Dear colleague,

You ask how the second-order Møller–Plesset (MP2) correlation energy of the valence electrons of silane responds when one condition is changed, and whether sign and size can be told before the sum is redone. I shall derive bounds from the energy variance of the Hartree–Fock determinant, use them to predict five changes in a model of the molecule, and then check the predictions by calculation.

## The variance bounds

Take a finite orthonormal basis, a Hamiltonian $H$ with one- and two-electron terms, and a closed-shell determinant $\Phi$ that solves the Hartree–Fock equations. The orbitals are canonical, with energies $\varepsilon$, and the gap $g=\varepsilon_{\rm LUMO}-\varepsilon_{\rm HOMO}$ between the lowest empty and the highest occupied level is positive. "Valence-only" means that $H$ is restricted to determinants in which the core orbitals stay doubly occupied. The labels $i,j$ denote occupied valence spin orbitals and $a,b$ empty ones, and $\langle ij\Vert ab\rangle=\langle ij\vert ab\rangle-\langle ij\vert ba\rangle$ is the antisymmetrised repulsion integral in physicists' notation.

Insert the complete set of determinants $K$ of this space between the two factors of $\langle\Phi\vert H^2\vert\Phi\rangle$. The term $K=\Phi$ cancels $\langle H\rangle^2$ in the variance. Single excitations drop out by Brillouin's theorem, and triple and higher ones because $H$ moves at most two electrons. By the Slater–Condon rules a double excitation couples to $\Phi$ through $V_K=\langle ij\Vert ab\rangle$, so

$$\sigma^2=\langle H^2\rangle-\langle H\rangle^2=\sum_K\lvert V_K\rvert^2=\frac14\sum_{ijab}\lvert\langle ij\Vert ab\rangle\rvert^2. \tag{1}$$

From here on $K$ runs over distinct double excitations. The factor $1/4$ compensates for the two orders of $i,j$ and the two orders of $a,b$.

With the sum of the Fock operators as the unperturbed Hamiltonian, the MP2 energy contains the same numerators:

$$E^{(2)}=-A,\qquad A=\sum_K\frac{\lvert V_K\rvert^2}{D_K},\qquad D_K=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j. \tag{2}$$

A rise of $A$ thus means a more negative correlation energy. Each denominator lies between $D_{\min}=2g$ and the largest one, $D_{\max}$. Replacing all denominators by either extreme gives

$$\frac{\sigma^2}{D_{\max}}\le\lvert E^{(2)}\rvert\le\frac{\sigma^2}{2(\varepsilon_{\rm LUMO}-\varepsilon_{\rm HOMO})}. \tag{3}$$

The argument works for any sum of non-negative numerators over positive denominators, and that yields three tools for questions of response.

**A subset of terms.** Any group of excitations contributes to $A$ an amount between its share of $\sigma^2$ divided by its largest denominator and the same share divided by its smallest.

**The spread of the denominators.** Give each excitation the weight $\lvert V_K\rvert^2/\sigma^2$, and let $\bar D$ and $s^2$ be the mean and the variance of $D_K$ with these weights. Then $A/\sigma^2$ is the mean of

$$\frac1D=\frac1{\bar D}-\frac{D-\bar D}{\bar D^2}+\frac{(D-\bar D)^2}{\bar D^2D}.$$

The middle term averages to zero, and the last is bounded as in (3). Hence

$$A=\frac{\sigma^2}{\bar D}\left(1+\frac{s^2}{\bar D\,D^*}\right)\quad\text{for some }D^*\text{ with }D_{\min}\le D^*\le D_{\max}. \tag{4}$$

**A common scaling and shift.** Suppose that a change multiplies every $\lvert V_K\rvert^2$ by $f$ and adds $\delta>-D_{\min}$ to every denominator. Each term of (2) is multiplied by $fD_K/(D_K+\delta)$, which is monotonic in $D_K$. The new value $A'$ therefore obeys

$$\frac{A'}{A}\ \text{ lies between }\ \frac{fD_{\min}}{D_{\min}+\delta}\ \text{ and }\ \frac{fD_{\max}}{D_{\max}+\delta}. \tag{5}$$

## A valence-only model of silane

The model has eight electrons in four equivalent Si–H bonds. Each bond carries one silicon and one hydrogen orbital, and the eight orbitals are orthonormal. Their energies are $+\Delta$ on silicon and $-\Delta$ on hydrogen. The one-electron matrix element is $-t$ within a bond, and $-v$ between any two silicon orbitals and between any two hydrogen orbitals, with $t$ and $v$ positive. Two electrons in the same orbital repel with energy $U>0$, and there is no other interaction.

Let the occupation per spin be $(1-p)/2$ on each silicon orbital and $(1+p)/2$ on each hydrogen orbital, which defines the polarity $p$. The Fock operator adds $U$ times this occupation to each orbital energy. Apart from the constant $U/2$, its block for one bond has diagonal elements $\pm d$, with $d=\Delta-Up/2$, and off-diagonal elements $-t$. The bonding and antibonding eigenvalues are $-R$ and $+R$, with $R=\sqrt{t^2+d^2}$, and the bonding vector has polarity $d/R$. Self-consistency requires $p=d/R$, or

$$R=\frac{t}{\sqrt{1-p^2}},\qquad \Delta=\frac{tp}{\sqrt{1-p^2}}+\frac{Up}{2}. \tag{6}$$

The right side of the second equation increases with $p$, so each $\Delta$ fixes one polarity, and $\Delta=0$ gives $p=0$.

The coupling $v$ combines the four bonds, with coefficients $\pm1/2$, in the sign patterns

$$\chi_0=(+,+,+,+),\quad\chi_1=(+,+,-,-),\quad\chi_2=(+,-,+,-),\quad\chi_3=(+,-,-,+).$$

It shifts the energy of $\chi_0$ by $-3v$ and that of the other three by $+v$. For $R>2v$, which holds in every case below, the four bonding combinations are the lowest orbitals, and $g=2R-4v$.

For an interaction within single orbitals the direct and exchange integrals are equal, so excitations of two electrons of equal spin have $V_K=0$. For opposite spins, $V_K$ is $U$ times the product of the four orbital coefficients, summed over the eight basis orbitals. The two orbitals of a bond contribute $(1-p^2)/2$ to this sum. The sum over the bonds contributes $1/4$ if the four sign patterns multiply to $\chi_0$, and zero otherwise. Three patterns then determine the fourth, which leaves $4^3=64$ excitations, each with $\lvert V_K\rvert=U(1-p^2)/8$. Equation (1) becomes

$$\sigma^2=U^2(1-p^2)^2. \tag{7}$$

The denominators are $D=4R+4mv$, where $m$ is the number of $\chi_0$ patterns among the two emptied orbitals minus the number among the two filled ones. To count them, note that the emptied pair and the filled pair must have the same product of patterns. The product $\chi_0$ arises from one ordered pair with two $\chi_0$ and from three pairs with none. Each of the other three products arises from two pairs with one $\chi_0$ and from two with none. The number of excitations with a given $m$ is thus the coefficient of $x^m$ in

$$(x^2+3)(x^{-2}+3)+3(2x+2)(2x^{-1}+2)=34+12(x+x^{-1})+3(x^2+x^{-2}). \tag{8}$$

From these counts,

$$D_{\min}=4R-8v,\qquad D_{\max}=4R+8v,\qquad\bar D=4R,\qquad s^2=12v^2. \tag{9}$$

As the reference I assume $t$ = 5 eV, $v$ = 0.5 eV, $U$ = 6 eV and $\Delta=0$. The changed values below are assumed too, so all numbers belong to the model. The reference has $\sigma^2$ = 36 eV² and denominators from 16 to 24 eV. By (3), $A$ lies between 1.50 and 2.25 eV.

## Five predictions

**1. Weaken the repulsion to $U$ = 5 eV.** At $\Delta=0$ the polarity stays zero and all orbital energies move together, so $\delta=0$. The variance scales as $U^2$. The two ends of (5) coincide, and $A$ must fall by the factor 0.694, as must both bounds in (3).

**2. Weaken all four bonds to $t$ = 4 eV.** The orbitals and the variance stay as they were, while every denominator drops by 4 eV. Every term of (2) grows, so $A$ rises. The new interval (3), from 1.80 to 3 eV, overlaps the old one, so a comparison of the two intervals would have left the sign open. The termwise statement (5) settles it and puts $A'/A$ between 1.200 and 1.333. The leading factor $\sigma^2/\bar D$ of (4) gives the estimate 1.250.

**3. Raise the coupling between bonds to an assumed $v$ = 1 eV.** The variance and $\bar D$ are unchanged, but the denominators spread. The upper bound in (3) rises by 33% and the lower bound falls by 14%. The sign follows from the symmetry of the counts in (8): the terms $m$ and $-m$ combine into a multiple of $2R/(R^2-m^2v^2)$, which increases with $v$. So $A$ rises. For the size, (4) and (9) give

$$A=\frac{\sigma^2}{4R}\left(1+\frac{3v^2}{RD^*}\right).$$

Taking opposite extremes of $D^*$ before and after the change confines $A'/A$ between 1.012 and 1.043. The choice $D^*=\bar D$ gives the estimate 1.022.

**4. Make the bonds polar, with an assumed $\Delta$ = 2 eV.** Equation (6) gives $p$ = 0.245. By (7) the variance is multiplied by $f=(1-p^2)^2$ = 0.883, and by (9) every denominator grows by $\delta=4(R-t)$ = 0.630 eV. Both effects lower $A$, and they do so for either sign of $\Delta$, because they are even in $p$. Equation (5) puts $A'/A$ between 0.850 and 0.861, and $\sigma^2/\bar D$ gives the estimate $(1-p^2)^{5/2}$ = 0.856. The loss of variance is the larger of the two effects.

**5. Freeze the lowest valence orbital.** This change concerns the boundary between core and valence: the bonding $\chi_0$ orbital joins the core, and all orbitals and orbital energies stay fixed. Positive terms leave (2), so $A$ falls. The removed excitations are those in (8) whose emptied pair contains $\chi_0$:

$$x^2(x^{-2}+3)+3(2x)(2x^{-1}+2)=13+12x+3x^2.$$

These 28 excitations carry $7/16$ of the variance, and their denominators run from $4R$ to $D_{\max}$. By the subset bound, $A$ loses between 0.656 and 0.787 eV. The retained excitations have denominators of at most $4R$, so $A$ must lose a smaller fraction than the $7/16$ lost by the variance.

## The calculation

Summing (2) with the counts (8) gives

$$A=\frac{\sigma^2}{256R}\left[34+\frac{24}{1-v^2/R^2}+\frac{6}{1-4v^2/R^2}\right]. \tag{10}$$

With the lowest orbital frozen, 21 excitations remain at $m=0$, 12 at $m=-1$ and 3 at $m=-2$, so

$$A_{\rm frozen}=\frac{U^2(1-p^2)^2}{256}\left[\frac{21}{R}+\frac{12}{R-v}+\frac{3}{R-2v}\right]. \tag{11}$$

The first table sets these sums between the bounds (3). Its last row uses the variance and the largest denominator, $4R$, of the smaller space.

| Case | $\sigma^2$ (eV²) | $g$ (eV) | Lower bound (eV) | $A$ (eV) | Upper bound (eV) |
|---|---|---|---|---|---|
| Reference | 36.00 | 8.00 | 1.500 | 1.814 | 2.250 |
| 1. Smaller $U$ | 25.00 | 8.00 | 1.042 | 1.260 | 1.562 |
| 2. Smaller $t$ | 36.00 | 6.00 | 1.800 | 2.277 | 3.000 |
| 3. Larger $v$ | 36.00 | 6.00 | 1.286 | 1.860 | 3.000 |
| 4. Polar bonds | 31.80 | 8.31 | 1.291 | 1.553 | 1.912 |
| 5. Frozen orbital | 20.25 | 8.00 | 1.012 | 1.071 | 1.266 |

The second table compares the responses with the predictions. For change 5, I have converted the predicted loss into a ratio with the reference value of $A$.

| Change | Predicted direction of $A$ | Predicted $A'/A$ | Calculated $A'/A$ |
|---|---|---|---|
| 1 | falls | 0.694 | 0.694 |
| 2 | rises | 1.200 to 1.333 | 1.256 |
| 3 | rises | 1.012 to 1.043 | 1.026 |
| 4 | falls | 0.850 to 0.861 | 0.856 |
| 5 | falls | 0.566 to 0.638 | 0.591 |

Each response has the predicted sign and lies in its predicted range.

## What a change of the gap tells you

Changes 2 and 3 end with the same variance and the same gap, and hence with the same upper bound. Yet $A$ rises by 25.6% in the first and by 2.6% in the second, about a tenth as much. Equation (4) gives the reason: weakening the bonds lowers the mean denominator, whereas coupling them leaves the mean fixed and acts through the spread. The excitations at $D_{\min}$, the denominator that the gap measures, carry $3/64$ of the variance.

In the figure, $A$ climbs steeply when weaker bonds narrow the gap, but stays almost flat when stronger coupling does so, although the upper bound is the same for both. The curves show (10) and the bounds (3) against $g$ at $U$ = 6 eV and $\Delta=0$, with either $t$ varied at $v$ = 0.5 eV or $v$ varied at $t$ = 5 eV.

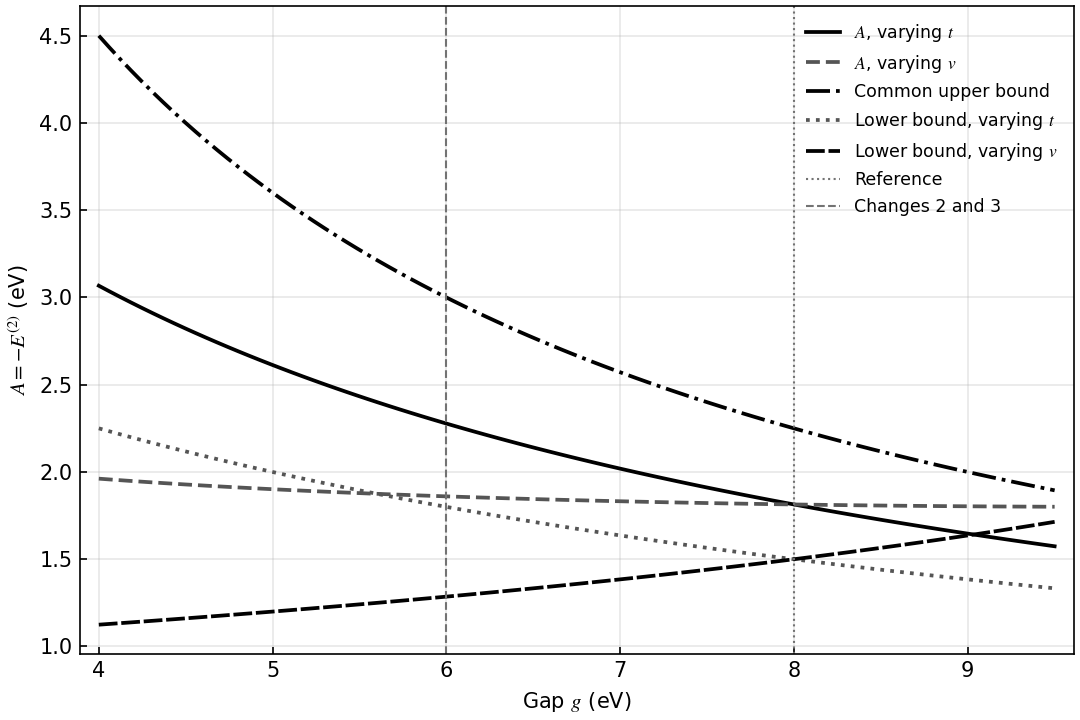

Even at fixed variance the gap does not determine the sign of the response. Combine $v$ = 1 eV with an assumed $t$ = 5.5 eV. The gap narrows from 8 to 7 eV and the upper bound rises, but the mean denominator grows from 20 to 22 eV, and (10) shows $A$ falling from 1.814 to 1.681 eV.

With best regards,

Your colleague in theory